# Recovering a pole-free excited-state coupling from quadratic-response data

## The coupling and the system

Let $H(Q)$ be the electronic Hamiltonian at a fixed nuclear coordinate $Q$, written in a finite basis that does not move with $Q$. Its eigenstates are taken real, and $\omega_n$ is the excitation energy of state $n$ above the ground state. We set $\hbar=1$, so frequencies are energies. When the nuclei move with velocity $\dot Q$, the Schrödinger equation links the amplitudes of states $I$ and $J$ through $\dot Q\,d_{IJ}$, where $d_{IJ}$ is the derivative coupling. Differentiating the eigenvalue equation of $J$ and projecting on $I$ gives

$$d_{IJ}=\langle I|\partial_QJ\rangle=\frac{\langle I|\partial_QH|J\rangle}{\Omega},\qquad \Omega=\omega_J-\omega_I>0. \tag{1}$$

The magnitude of the numerator cannot exceed the norm of $\partial_QH$. At a non-zero gap $\Omega$ the coupling is therefore finite, and any divergence that an approximation produces there is spurious.

Our system is a model point defect in a gate oxide. It has a closed-shell ground state and three singlet excitations: the lowest, $K=S_1$, and two higher ones, $I=S_2$ and $J=S_3$. The coordinate $Q$ is a local distortion that lowers $\omega_K$. All numbers below belong to this model.

## The data and the task

The following values were made for this exercise. They represent an adiabatic quadratic-response (QR) calculation at five geometries, with energies rounded to 0.001 eV and couplings to 0.001 Å$^{-1}$. The signs of the states are carried continuously from row to row.

| Row | $Q$ (Å) | $\omega_K$ (eV) | $\Omega$ (eV) | $d^{\rm QR}_{IJ}$ (Å$^{-1}$) |
|---|---|---|---|---|
| 1 | 0.05 | 1.204 | 0.512 | 0.466 |
| 2 | 0.15 | 0.917 | 0.531 | 0.355 |
| 3 | 0.25 | 0.642 | 0.548 | -0.277 |
| 4 | 0.29 | 0.536 | 0.554 | 4.673 |
| 5 | 0.37 | 0.331 | 0.566 | 0.828 |

The gap is open in every row, yet the coupling changes sign twice and is largest in row 4, where $\omega_K$ is nearest to $\Omega$. The task is to infer the parameters behind this behaviour, to obtain from them the coupling of the pseudo-wavefunction (PW) route, and to attach errors to both. Rows 1, 3 and 5 will fix the parameters, and rows 2 and 4 are held back as tests.

## The forward model

### Equations of motion

In adiabatic time-dependent mean-field theory, the energy depends on the orbitals at the present instant, without memory, and the orbitals obey Hamilton's equations. Near a stable ground state, the mixing of empty orbitals into occupied ones separates into normal modes with complex amplitudes $a_n$. Their frequencies $\omega_n>0$ are the linear-response excitation energies. For a small displacement $q$ from a given geometry, we assume the energy

$$\mathcal E=\sum_n(\omega_n+\omega_n'q)|a_n|^2+fq\,(a_K+a_K^*)+\big[(gq+ua_K+va_K^*)\,a_J^*a_I+\text{c.c.}\big], \tag{2}$$

with the equations of motion $i\dot a_n=\partial\mathcal E/\partial a_n^*$. All coefficients are real, and c.c. denotes the complex conjugate. The slopes $\omega_n'$ shift the excitation energies, and $g$ couples $I$ to $J$ directly. Through $f$ the displacement drives mode $K$, which is the orbital relaxation. Through $u$ and $v$ this relaxation acts back on the pair $I,J$.

### The quadratic-response route

Add a weak probe $s\,e^{-i\omega t}a_I^*+\text{c.c.}$ to the energy, and let the displacement oscillate as $q=q_0(e^{-i\nu t}+e^{i\nu t})$. To first order the driven amplitudes are

$$a_I=-\frac{s\,e^{-i\omega t}}{\omega_I-\omega},\qquad a_K=-fq_0\left[\frac{e^{-i\nu t}}{\omega_K-\nu}+\frac{e^{i\nu t}}{\omega_K+\nu}\right]. \tag{3}$$

At order $sq_0$, mode $J$ obeys $i\dot a_J=\omega_Ja_J+(gq+ua_K+va_K^*)a_I$. Inserting (3) and collecting the terms at frequency $\omega+\nu$ gives

$$a_J=\frac{h(\nu)\,s\,q_0\,e^{-i(\omega+\nu)t}}{(\omega_I-\omega)(\omega_J-\omega-\nu)}, \tag{4}$$

$$h(\nu)=g-\frac{A}{\omega_K-\nu}-\frac{B}{\omega_K+\nu},\qquad A=fu,\quad B=fv. \tag{5}$$

Second-order perturbation theory for the eigenstates of $H$ gives a term with the same two denominators as (4), with $\langle J|\partial_QH|I\rangle$ in place of $h(\nu)$. The QR route identifies this matrix element by taking the double residue, the coefficient of both poles together. The two conditions $\omega=\omega_I$ and $\omega+\nu=\omega_J$ force $\nu=\Omega$, so the orbital relaxation must be solved at the gap frequency:

$$d^{\rm QR}_{IJ}=\frac{h(\Omega)}{\Omega}=\frac1\Omega\left[g-\frac{A}{\omega_K-\Omega}-\frac{B}{\omega_K+\Omega}\right]. \tag{6}$$

Any further mode coupled like $K$ responds independently at first order and adds its own pair of terms. The QR coupling thus diverges whenever $|\omega_J-\omega_I|$ equals the excitation energy of such a mode, provided that mode's product $fu$ is non-zero. By (1), these poles are spurious.

### The pseudo-wavefunction route

The PW route treats the linear-response eigenvectors as wavefunctions and differentiates them with respect to a static displacement. To first order in a static $q$, minimising (2) gives the relaxed ground state $a_K=-fq/\omega_K$, $a_I=a_J=0$. Small oscillations of modes $I$ and $J$ about this state are governed by a symmetric $2\times2$ matrix with off-diagonal element $h(0)\,q$. The eigenvector of $J$ acquires the component $h(0)\,q/\Omega$ along $I$, so

$$d^{\rm PW}_{IJ}=\frac{h(0)}{\Omega}=\frac1\Omega\left[g-\frac{A+B}{\omega_K}\right]. \tag{7}$$

The relaxation now enters at zero frequency, and there is no pole at $\Omega=\omega_K$. Subtracting (7) from (6) gives

$$d^{\rm QR}_{IJ}-d^{\rm PW}_{IJ}=-\frac{A}{\omega_K(\omega_K-\Omega)}+\frac{B}{\omega_K(\omega_K+\Omega)}\;\xrightarrow{\;\Omega\to0\;}\;\frac{B-A}{\omega_K^2}. \tag{8}$$

If $h(0)\ne0$, both couplings grow as $1/\Omega$ when the gap closes, while their difference stays finite. The two routes therefore agree in the sense that their ratio tends to 1. A small $S_1$ energy moves the pole to a small gap and, at fixed $A$ and $B$, enlarges the limiting difference as $\omega_K^{-2}$.

### What the pole replaces

The pole condition can be written $\omega_J=\omega_I+\omega_K$, so state $J$ is then degenerate with a double excitation. To follow this degeneracy, set $v=0$ and quantise the modes in (2) as harmonic oscillators. The state $|J\rangle$ and the state $|IK\rangle$, which has one quantum each in $I$ and $K$, form a closed two-level system with coupling $u$ and detuning $\Delta=\omega_K-\Omega$. The eigenstate with the larger weight of $J$ is $|\tilde J\rangle=\cos\theta\,|J\rangle-\sin\theta\,|IK\rangle$, with $|\theta|\le\pi/4$, and

$$\tan2\theta=\frac{2u}{\Delta},\qquad \langle I|\partial_QH|\tilde J\rangle=g\cos\theta-f\sin\theta. \tag{9}$$

This matrix element is bounded in magnitude by $\sqrt{g^2+f^2}$. Its expansion to first order in $u$ is $g-fu/\Delta$, which is $h(\Omega)$ for $v=0$. The pole is thus the first-order term of a bounded function, continued to detunings at which $u/\Delta$ is no longer small.

## Inverting the data

We assume that $g$, $A$ and $B$ are the same at all five geometries. For each row $r$, form $h_r=\Omega\,d^{\rm QR}_{IJ}$, $x_r=1/(\omega_K-\Omega)$ and $y_r=1/(\omega_K+\Omega)$. Equation (6) becomes linear in the unknowns $\mathbf p=(g,A,B)^{\mathsf T}$:

$$h_r=g-Ax_r-By_r=\mathbf m_r\,\mathbf p,\qquad \mathbf m_r=(1,\,-x_r,\,-y_r). \tag{10}$$

Subtracting row 1 from rows 3 and 5 removes $g$. Write $x_{31}=x_3-x_1$, and likewise for the other differences. With $D=x_{31}y_{51}-x_{51}y_{31}\ne0$, the solution is

$$A=\frac{h_{51}y_{31}-h_{31}y_{51}}{D},\qquad B=\frac{h_{31}x_{51}-h_{51}x_{31}}{D},\qquad g=h_1+Ax_1+By_1. \tag{11}$$

The data give $D=$ 6.360 eV$^{-2}$, and hence $g=$ 0.3094 eV/Å, $A=$ 0.04198 eV²/Å and $B=$ 0.0174 eV²/Å. Linear interpolation of $\omega_K-\Omega$ between rows 3 and 4 places the pole at $Q=$ 0.284 Å.

## How the errors carry through

We take $Q$ as error-free and assume that the rounding errors of all other entries are independent and uniformly distributed over one rounding step. Each standard deviation is then the step divided by $\sqrt{12}$. This gives $\sigma_E=$ 0.00029 eV for both energies and $\sigma_d=$ 0.00029 Å$^{-1}$ for the coupling. All errors are propagated to first order.

The energies enter both sides of (10), so we work with the residual $\rho_r=h_r-\mathbf m_r\mathbf p$. Let $d_r$ and $\Omega_r$ be the tabulated coupling and gap. At fixed $\mathbf p$, errors in the entries of row $r$ change the residual by

$$\delta\rho_r=\Omega_r\,\delta d+\big(d_r+Ax_r^2-By_r^2\big)\,\delta\Omega-\big(Ax_r^2+By_r^2\big)\,\delta\omega_K. \tag{12}$$

Independent contributions add in variance:

$$\sigma_r^2=\Omega_r^2\sigma_d^2+\Big[\big(d_r+Ax_r^2-By_r^2\big)^2+\big(Ax_r^2+By_r^2\big)^2\Big]\sigma_E^2. \tag{13}$$

On approach to the pole, $\sigma_r$ tends to $\sqrt2\,|A|\,x_r^2\,\sigma_E$. The signal $h_r$ grows as the first power of $x_r$, so the ratio of the residual's error to the signal, $\sigma_r/|h_r|$, increases in proportion to $|x_r|$. The five rows give:

| Row | $x_r$ (eV$^{-1}$) | $y_r$ (eV$^{-1}$) | $h_r$ (eV/Å) | $\sigma_r$ (eV/Å) |
|---|---|---|---|---|
| 1 | 1.445 | 0.5828 | 0.23859 | 0.00022 |
| 2 | 2.591 | 0.6906 | 0.18851 | 0.00025 |
| 3 | 10.638 | 0.8403 | -0.15180 | 0.00189 |
| 4 | -55.556 | 0.9174 | 2.589 | 0.054 |
| 5 | -4.255 | 1.1148 | 0.46865 | 0.00053 |

Let $M$ be the matrix with rows $\mathbf m_1,\mathbf m_3,\mathbf m_5$. The inferred parameters keep these three residuals at zero, so their errors satisfy $M\,\delta\mathbf p=\delta\boldsymbol\rho$. Their covariance matrix is therefore

$$C=M^{-1}\,\mathrm{diag}\big(\sigma_1^2,\sigma_3^2,\sigma_5^2\big)\,\big(M^{-1}\big)^{\mathsf T}. \tag{14}$$

The square roots of its diagonal elements are the standard deviations of the parameters:

| Parameter | Value | Standard deviation | Relative error |
|---|---|---|---|
| $g$ (eV/Å) | 0.3094 | 0.0014 | 0.45 % |
| $A$ (eV²/Å) | 0.04198 | 0.00016 | 0.38 % |
| $B$ (eV²/Å) | 0.0174 | 0.0019 | 11 % |

The pole strength $A$ lies 263 standard deviations from zero, so the data establish the condition for a divergence. The parameter $B$ has the largest relative error. The errors of $B$ and $g$ are strongly correlated, with a correlation coefficient of 0.988. Row 3, the fitted row nearest to the pole, supplies 77 % of the variance of $B$.

## Testing the model and removing the pole

The errors of a held-back row are independent of those of $\mathbf p$. The mismatch between its given coupling and the prediction (6) therefore has the standard deviation $\big(\sigma_r^2+\mathbf m_rC\,\mathbf m_r^{\mathsf T}\big)^{1/2}/\Omega_r$. For the PW coupling in the same row, differentiating (7) with respect to the three parameters and the two energies gives

$$\sigma_{\rm PW}^2=\frac{1}{\Omega^2}\left\{\mathbf w\,C\,\mathbf w^{\mathsf T}+\left[\frac{(A+B)^2}{\omega_K^4}+\big(d^{\rm PW}_{IJ}\big)^2\right]\sigma_E^2\right\},\qquad \mathbf w=\left(1,\,-\frac1{\omega_K},\,-\frac1{\omega_K}\right). \tag{15}$$

| Quantity (Å$^{-1}$) | Row 2 | Row 4 |
|---|---|---|
| Given QR coupling | 0.355 | 4.673 |
| Predicted QR coupling, from (6) | 0.3552 | 4.739 |
| Mismatch, given minus predicted | -0.0002 | -0.066 |
| Standard deviation of the mismatch | 0.0009 | 0.098 |
| Inferred PW coupling, from (7) | 0.4608 | 0.3586 |
| $\sigma_{\rm PW}$ | 0.0017 | 0.0045 |

Both mismatches are smaller than one standard deviation, so the held-back rows are consistent with the model. In row 4, a test that left out the energy errors of that row would find a mismatch of more than three standard deviations and would reject the model. Equation (15) contains no factor $x_r$ of the row being evaluated, and the PW error stays finite at the pole. Dropping the off-diagonal elements of $C$ would overstate that error in row 4, giving 0.0070 Å$^{-1}$.

In row 4 the given QR coupling is 13.0 times the inferred PW coupling. In row 3 the PW coupling is 0.396 Å$^{-1}$, opposite in sign to the QR value. In row 1, the farthest from the pole, the QR value lies 8 % below the PW value. If the gap were closed with $\omega_K$ held at its value in row 4, the difference (8) would tend to -0.086 Å$^{-1}$.

The QR coupling (6) and the PW coupling (7) are compared in magnitude below as functions of the gap, with the inferred $g$, $A$ and $B$ and with $\omega_K$ held at its row 4 value of 0.536 eV. On the logarithmic axis the curves merge as the gap closes, but with growing gap the PW coupling falls smoothly as $1/\Omega$, while the QR coupling changes sign at the sharp dip and again at the pole $\Omega=\omega_K$. Row 4, at $\Omega=$ 0.554 eV, lies just beyond the pole, which is why its given coupling stands so far above the PW curve.

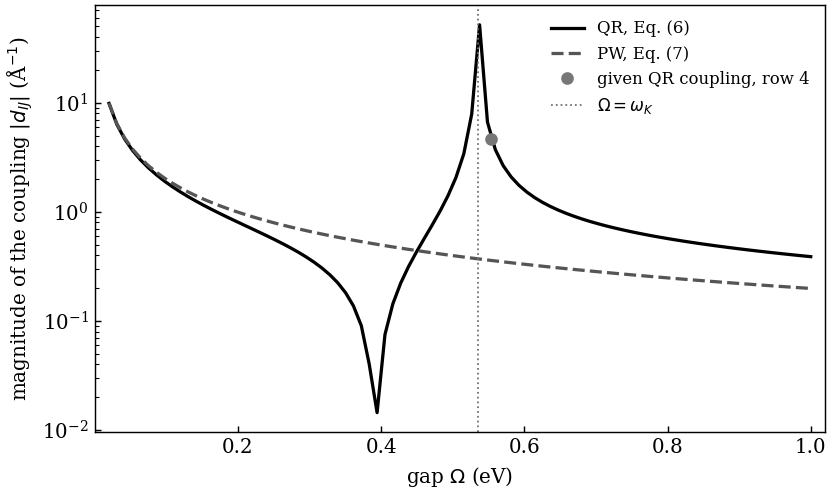

The replacement $(f,u,v)\to(\lambda f,\,u/\lambda,\,v/\lambda)$ leaves $A$ and $B$ unchanged for any $\lambda\ne0$, so no number of QR couplings can separate $f$ from $u$. The data thus determine the pole strength and the PW coupling, but they leave undetermined the detuning scale $2|u|$ over which $J$ mixes with the double excitation in (9).